\section*{Equivalent oxide thickness of a stack and what a thickness series reveals}

The equivalent oxide thickness (EOT) of a capacitor, written $\tau$ here, is the thickness of a reference dielectric that gives the same capacitance per area. The reference has the conventional relative permittivity $k_r=3.9$ assigned to SiO$_2$. All permittivities below are static, relative to vacuum, and taken along the normal of the layers. The subscript $i$ marks an interlayer, and plain $t$ and $k$ belong to the high-$k$ film.

Six problems lead from the field in a stack to a ZrO$_2$ film on TiN. At each line marked \textbf{Predict}, cover the text below it, commit to an answer, and then read on.

\subsection*{Problem 1: One displacement, several fields}

Two flat electrodes of area $A$ enclose $N$ layers with thicknesses $t_n$ and permittivities $k_n>0$. The electrodes are ideal conductors, the layers are linear and free of mobile or trapped charge, and all fields depend on the normal coordinate $z$ alone. Find the capacitance per area and the share of the voltage that falls across layer $n$.

\paragraph{Solution.}
Let the lower electrode carry the charge per area $\sigma>0$ and the upper one $-\sigma$, with $z$ pointing upward.

\textbf{Predict.} Which quantity has the same value in every layer: the electric field or the displacement?

Gauss's law for the displacement counts free charge. A flat box with one face inside the lower electrode and the other inside any layer encloses $\sigma$ per area. The displacement is therefore $D=\sigma$ in every layer, and the field in layer $n$ is
\begin{equation}
\mathcal{E}_n=\frac{\sigma}{\varepsilon_0 k_n}.
\label{eq:field}
\end{equation}
A layer of lower permittivity carries a higher field. The voltage $V$ of the lower electrode relative to the upper one is the sum of field times thickness:
\begin{equation}
V=\sum_{n=1}^{N}\mathcal{E}_n t_n=\frac{\sigma}{\varepsilon_0}\sum_{n=1}^{N}\frac{t_n}{k_n}.
\label{eq:voltage}
\end{equation}
Dividing $\sigma$ by $V$ gives the capacitance per area,
\begin{equation}
\frac{C}{A}=\frac{\varepsilon_0}{\sum_n t_n/k_n}.
\label{eq:cap}
\end{equation}
The share of layer $n$ follows from the ratio of one term in (\ref{eq:voltage}) to the whole sum:
\begin{equation}
\frac{V_n}{V}=\frac{t_n/k_n}{\sum_m t_m/k_m}.
\label{eq:share}
\end{equation}

\textbf{Predict.} Does the capacitance change if two layers trade places?

It does not, because a sum does not depend on the order of its terms. A capacitance measurement on this model thus cannot tell whether an interlayer lies below or above the film.

\subsection*{Problem 2: From capacitance to EOT, and a graded interlayer}

(a) Express the EOT of the stack through the $t_n$ and $k_n$. (b) An interlayer of thickness $t_i$ has a permittivity that rises linearly from $k_A$ at the electrode to $k_B$ at the film. Find the single permittivity $k_i$ that represents it. Evaluate the result for the assumed values $k_A=10$, $k_B=20$ and $t_i=0.8$ nm.

\paragraph{Solution.}
(a) A reference layer of thickness $\tau$ has the capacitance per area $\varepsilon_0k_r/\tau$. Setting this equal to (\ref{eq:cap}) gives
\begin{equation}
\tau=k_r\sum_{n=1}^{N}\frac{t_n}{k_n}.
\label{eq:eot}
\end{equation}
Each layer contributes its own EOT, and the contributions add.

(b) \textbf{Predict.} Is $k_i$ the arithmetic mean of the profile, or does it lie above or below that mean?

Cut the interlayer into thin slices. The displacement is still uniform, so the sum of thickness over permittivity becomes an integral:
\begin{equation}
\frac{t_i}{k_i}=\int_0^{t_i}\frac{dz}{k(z)},\qquad
k(z)=k_A+(k_B-k_A)\frac{z}{t_i}.
\label{eq:graded}
\end{equation}
Taking $k$ as the integration variable, with $dz=t_i\,dk/(k_B-k_A)$, yields
\begin{equation}
k_i=\frac{k_B-k_A}{\ln(k_B/k_A)}\qquad(k_A\neq k_B).
\label{eq:logmean}
\end{equation}
The Cauchy--Schwarz inequality settles the prediction for any positive profile. It states that
\begin{equation}
\left(\int_0^{t_i}k\,dz\right)\left(\int_0^{t_i}\frac{dz}{k}\right)\ge t_i^2,
\label{eq:cs}
\end{equation}
so $k_i$ cannot exceed the arithmetic mean, and for a continuous profile it equals the mean when $k$ is constant and lies below it otherwise. The slices of low permittivity take more of the voltage and thereby weigh more.

For the assumed profile, $k_i=14.4$, while the arithmetic mean is $15$. The interlayer contributes $k_rt_i/k_i=0.216$ nm to the EOT.

\subsection*{Problem 3: The thickness series as a straight line}

A series of capacitors shares the same interlayer, while the film thickness $t$ varies. The film permittivity $k$ does not depend on $t$. (a) Find $\tau(t)$ and show how two capacitors give $k$. (b) Suppose instead that the interlayer grows with the film as $t_i=t_0+gt$, at fixed $k_i$. What permittivity does the slope then suggest? Evaluate it for the assumed values $k=40$ and $g=0.02$, with $k_i$ from Problem 2.

\paragraph{Solution.}
(a) \textbf{Predict.} The interlayer is unknown. Does it spoil the value of $k$ obtained from the slope?

With two layers, (\ref{eq:eot}) reads
\begin{equation}
\tau(t)=\frac{k_r}{k}\,t+B,\qquad B=k_r\frac{t_i}{k_i}.
\label{eq:line}
\end{equation}
This is a straight line with slope $k_r/k$ and intercept $B$. For two film thicknesses $t'$ and $t''$ the intercept cancels in the difference, and
\begin{equation}
k=k_r\,\frac{t''-t'}{\tau(t'')-\tau(t')}.
\label{eq:twopoint}
\end{equation}
The fixed interlayer leaves the slope untouched. The intercept gives the ratio $t_i/k_i$. It does not give $t_i$ and $k_i$ separately, since doubling both leaves $B$ unchanged.

(b) \textbf{Predict.} The points still fall on a straight line. Does its straightness confirm that the interlayer is fixed?

Inserting $t_i=t_0+gt$ into (\ref{eq:eot}) gives
\begin{equation}
\tau(t)=k_r\left(\frac1k+\frac{g}{k_i}\right)t+k_r\frac{t_0}{k_i}.
\label{eq:growth}
\end{equation}
The relation is again linear, so straightness does not confirm a fixed interlayer. Reading the slope as $k_r/k_s$ yields the suggested permittivity
\begin{equation}
k_s=\frac{k}{1+gk/k_i},
\label{eq:ks}
\end{equation}
which lies below $k$ for $g>0$. The assumed values give $k_s=37.9$ in place of $40$. The identification of slope with $k_r/k$ therefore rests on two premises: a fixed interlayer and a film permittivity that does not vary with thickness.

\subsection*{Problem 4: Two apparent permittivities}

Someone overlooks the interlayer and computes a permittivity from one capacitor, as if a single dielectric filled it. (a) Let the thickness inserted be that of the film, $t$. Compare the result with $k$. (b) Let the thickness inserted be the total, $t+t_i$. Compare again. Use $k=40$, $t_i=0.8$ nm and the interlayer permittivity of Problem 2, all for the assumed model. Then repeat the comparison for an interlayer with the assumed permittivity $60$.

\paragraph{Solution.}
(a) A single dielectric of thickness $t$ would have $\tau=k_rt/k_{\mathrm{app}}$. With (\ref{eq:line}) this gives
\begin{equation}
k_{\mathrm{app}}=\frac{t}{t/k+t_i/k_i}=\frac{k}{1+t_*/t},\qquad
t_*=\frac{k\,t_i}{k_i}.
\label{eq:kapp}
\end{equation}
The length $t_*$ is the thickness of film material that has the same EOT as the interlayer.

\textbf{Predict.} Could an interlayer with $k_i>k$ lift $k_{\mathrm{app}}$ above $k$?

It could not. Since $t_*>0$ for any positive $t_i$ and $k_i$, the denominator exceeds 1 and $k_{\mathrm{app}}<k$ at every finite $t$. The interlayer adds voltage at a given charge, while the thickness entered in the calculation does not grow. The derivative
\begin{equation}
\frac{dk_{\mathrm{app}}}{dt}=\frac{k\,t_*}{(t+t_*)^2}>0
\label{eq:rise}
\end{equation}
shows that $k_{\mathrm{app}}$ rises with film thickness, and (\ref{eq:kapp}) shows that it tends to $k$ for $t\to\infty$. A rise of this kind thus arises with a film whose own permittivity is constant.

At $t=t_*$ the apparent value is $k/2$. To reach nine tenths of $k$, solve $1+t_*/t=10/9$, which gives $t=9t_*$. In the model $t_*=2.22$ nm, so the required thickness is $20.0$ nm.

(b) \textbf{Predict.} Now the interlayer counts in the thickness as well. Does the inequality survive?

The apparent permittivity is now
\begin{equation}
k_{\mathrm{tot}}=\frac{t+t_i}{t/k+t_i/k_i},
\label{eq:ktot}
\end{equation}
and subtracting $k$ gives
\begin{equation}
k_{\mathrm{tot}}-k=\frac{t_i\,(1-k/k_i)}{t/k+t_i/k_i}.
\label{eq:ktotdiff}
\end{equation}
The sign depends on the interlayer. If $k_i<k$, the value lies below $k$. If $k_i>k$, it lies above. If $k_i=k$, it equals $k$.

For a film of $5$ nm the two conventions give:
\begin{center}
\begin{tabular}{ccc}
\hline
$k_i$ & $k_{\mathrm{app}}$ (film thickness) & $k_{\mathrm{tot}}$ (total thickness)\\
\hline
14.4 & 27.7 & 32.1\\
60 & 36.1 & 41.9\\
\hline
\end{tabular}
\end{center}
The film has $k=40$ in both rows. One entry exceeds this value, and it belongs to the total thickness with the interlayer of higher permittivity.

Three of the four curves approach the film permittivity from below as the film thickens, and only $k_{\mathrm{tot}}$ with the interlayer of higher permittivity approaches it from above. Plotted are $k_{\mathrm{app}}$ and $k_{\mathrm{tot}}$ against the film thickness $t$ for $k_i=14.4$ and $k_i=60$, with $k=40$ and $t_i=0.8$ nm held fixed.

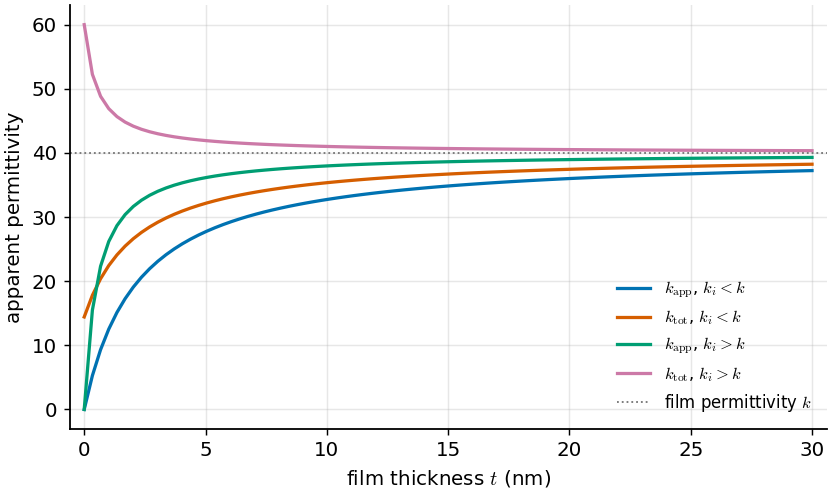

\subsection*{Problem 5: What else can hide in the intercept?}

The recorded thickness is $x=t+\delta$, where the offset $\delta$ is the same for every capacitor in the series. In addition, a capacitance per area $c$ that does not depend on $t$ lies in series with the stack, as a model of an electrode that is not an ideal conductor. (a) Find the slope and the intercept of $\tau$ against $x$. (b) Can the intercept be negative although every permittivity and every capacitance is positive?

\paragraph{Solution.}
(a) \textbf{Predict.} Which of the two numbers, slope or intercept, feels the offset?

Inverse capacitances in series add, so the electrode contributes $A/C=1/c$. Its EOT is $k_r\varepsilon_0/c$. With $t=x-\delta$ the total becomes
\begin{equation}
\tau=\frac{k_r}{k}\,x+B_x,\qquad
B_x=k_r\left(\frac{t_i}{k_i}+\frac{\varepsilon_0}{c}-\frac{\delta}{k}\right).
\label{eq:offset}
\end{equation}
The slope is unchanged. The intercept collects every contribution that is common to the series. To read an interlayer from it, one must know the electrode term and the zero of the thickness axis.

(b) Let the electrodes be ideal again, so that $\varepsilon_0/c=0$, and let the recorded thickness be the total. Then $\delta=t_i$, and
\begin{equation}
B_x=k_rt_i\left(\frac1{k_i}-\frac1k\right).
\label{eq:btot}
\end{equation}

\textbf{Predict.} What does this intercept become for $k_i=k$?

It vanishes although an interlayer is present. A zero intercept on the axis of total thickness therefore does not prove that the interlayer is absent. For $k_i>k$ the intercept is negative. With the assumed interlayer permittivity $60$, $t_i=0.8$ nm and $k=40$, equation (\ref{eq:btot}) gives $B_x=-0.0260$ nm. On the axis of film thickness the same stack has the positive intercept $0.0520$ nm.

\subsection*{Problem 6: ZrO$_2$ on TiN with a TiO$_x$N$_y$ interlayer}

A model capacitor consists of a TiN electrode, a thin TiO$_x$N$_y$ interlayer, a ZrO$_2$ film and an upper electrode. Both electrodes are treated as ideal conductors. The interlayer is the same in all samples, and its permittivity follows the assumed linear profile of Problem 2. Four readings, constructed for this exercise, give the EOT at film thicknesses that exclude the interlayer:
\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (nm) & 4 & 6 & 8 & 10\\
$\tau$ (nm) & 0.63 & 0.83 & 1.04 & 1.24\\
\hline
\end{tabular}
\end{center}
(a) Find $k$ and the intercept by least squares. (b) Find the interlayer thickness. (c) Compare the apparent permittivities with $k$. (d) A cell capacitor is to have $\tau=0.7$ nm. Find the film thickness, the interlayer's share of the voltage and the stored charge at $0.5$ V. (e) How does the answer to (b) change if the listed thicknesses turn out to be totals?

\paragraph{Solution.}
(a) Minimise $\sum_m(\tau_m-B-St_m)^2$ over the intercept $B$ and the slope $S$. Setting both derivatives to zero gives
\begin{equation}
S=\frac{\sum_m(t_m-\bar t)(\tau_m-\bar\tau)}{\sum_m(t_m-\bar t)^2},\qquad
B=\bar\tau-S\,\bar t,
\label{eq:lsq}
\end{equation}
where bars denote means over the four samples. The readings yield $S=0.102$ and $B=0.221$ nm. By (\ref{eq:line}) the film permittivity of the model is $k=k_r/S=38.2$.

\textbf{Predict.} If the reading of the thinnest film rises by a small amount $\epsilon$, does the intercept rise by less than $\epsilon$ or by more?

The mean $\bar\tau$ rises by $\epsilon/4$, and the slope changes by $(t_1-\bar t)\epsilon/\sum_m(t_m-\bar t)^2$, which is negative. Together,
\begin{equation}
\Delta B=\left[\frac14-\frac{\bar t\,(t_1-\bar t)}{\sum_m(t_m-\bar t)^2}\right]\epsilon
=1.30\,\epsilon.
\label{eq:sens}
\end{equation}
For these four thicknesses the intercept moves by more than the reading.

(b) The profile gives $k_i=14.4$ through (\ref{eq:logmean}). From $B=k_rt_i/k_i$,
\begin{equation}
t_i=\frac{k_iB}{k_r}=0.818\ \mathrm{nm}.
\label{eq:tifit}
\end{equation}
This thickness rests on the assumed profile. The ratio $t_i/k_i=0.0567$ nm does not.

(c) \textbf{Predict.} Which sample shows the highest apparent permittivity?

Equation (\ref{eq:rise}) points to the thickest film. Computing $k_{\mathrm{app}}=k_rt/\tau$ from each reading confirms it:
\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (nm) & $\tau$ on the fitted line (nm) & $k_{\mathrm{app}}$ from the reading\\
\hline
4 & 0.629 & 24.8\\
6 & 0.833 & 28.2\\
8 & 1.04 & 30\\
10 & 1.24 & 31.5\\
\hline
\end{tabular}
\end{center}
All four values lie below the fitted $k=38.2$, although the model film has one and the same permittivity in every sample.

(d) Solving (\ref{eq:line}) for the film thickness gives
\begin{equation}
t=\frac{k}{k_r}(\tau-B)=4.70\ \mathrm{nm}.
\label{eq:target}
\end{equation}
A positive film thickness requires $\tau>B$, so the intercept is the lower bound on the EOT that thinning the film can approach. By (\ref{eq:share}) the interlayer takes the fraction $B/\tau$ of the voltage, which is $31.6$ percent. The stored charge per area is $\sigma=\varepsilon_0k_rV/\tau$, or $0.154$ elementary charges per nm$^2$.

\textbf{Predict.} Halve the interlayer thickness at unchanged $k_i$ and hold $\tau$ fixed. How much thicker may the film become?

The intercept falls by $B/2$, so (\ref{eq:target}) lets the film grow by $kB/(2k_r)=t_*/2$, here $1.08$ nm. The EOT and the stored charge stay the same while the film gains thickness.

(e) If the listed thicknesses are totals, the slope and hence $k$ keep their values, but the intercept must be read with (\ref{eq:btot}):
\begin{equation}
t_i=\frac{B}{k_r\,(1/k_i-1/k)}=1.31\ \mathrm{nm}.
\label{eq:titot}
\end{equation}
This replaces the $0.818$ nm of part (b). The same four points and the same line thus yield a thicker interlayer, because on the axis of total thickness its EOT is partly offset by the film material that it displaces.